# Finding the reaction order beneath a liquid layer

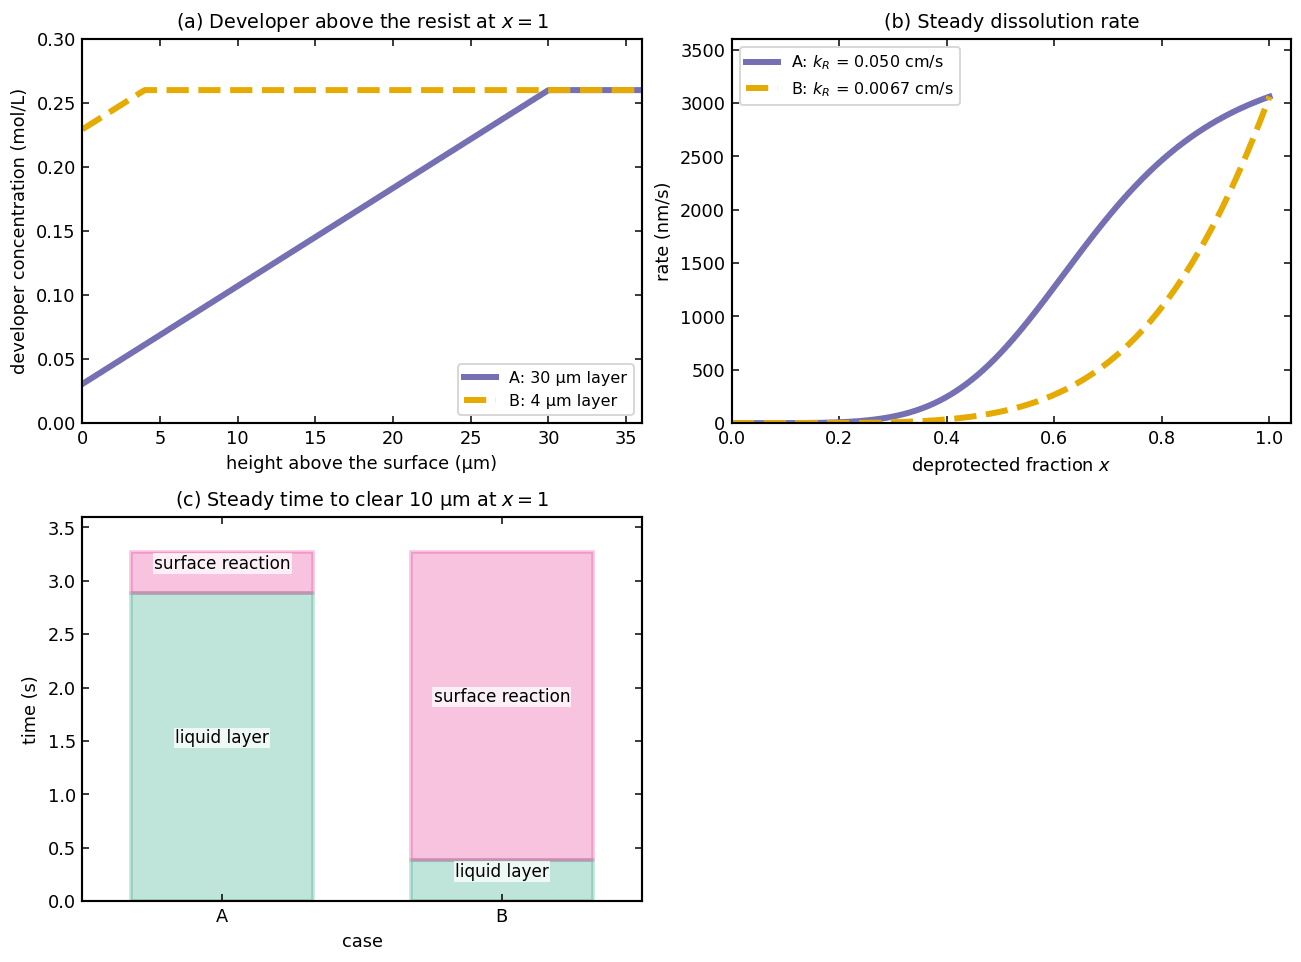

The curves come from a steady-state model of photoresist dissolving in an alkaline developer. Developer diffuses through a liquid layer, then reacts at the resist surface. The layer thicknesses and surface constants are illustrative choices, not fits to a particular resist.

The surface reaction has rate constant $k_R x^n$, where $x$ is the deprotected fraction and $k_R$ is the constant at $x=1$. The order $n$ is the same in both cases. The developer needed per volume of resist does not depend on $x$.

## Exercise

Estimate $n$ from case A, using its dissolution rates at $x=0.4$ and $x=0.6$.

## Solution

**Convert rates to times.** On the solid curve in (b), the rates are about 250 and 1300 nm/s. A uniformly deprotected 10 µm film (10,000 nm) would therefore clear in about 40 s and 7.7 s.

**Remove the liquid's share.** Diffusion and reaction act in series, so their times add. The diffusion part is the same at every $x$, because neither the layer nor the amount of developer required changes. Bar A in (c) puts it at about 2.9 s, leaving for the surface reaction

$$t_{0.4}\approx 37.1\ \text{s},\qquad t_{0.6}\approx 4.8\ \text{s}.$$

**Extract the order.** The reaction time varies as $x^{-n}$, so

$$n\approx\frac{\ln(37.1/4.8)}{\ln(0.6/0.4)}\approx 5.0,$$

with a reading uncertainty of a few tenths.

**What the subtraction changes.** The uncorrected rates would give $\ln(1300/250)/\ln 1.5\approx4.1$. The distortion grows towards full deprotection: follow the solid curve from $x=0.8$ to $x=1$, and the rate rises by about a quarter, just as $x$ does. A fifth-order surface reaction there looks first order, because most of the clearing time belongs to the liquid.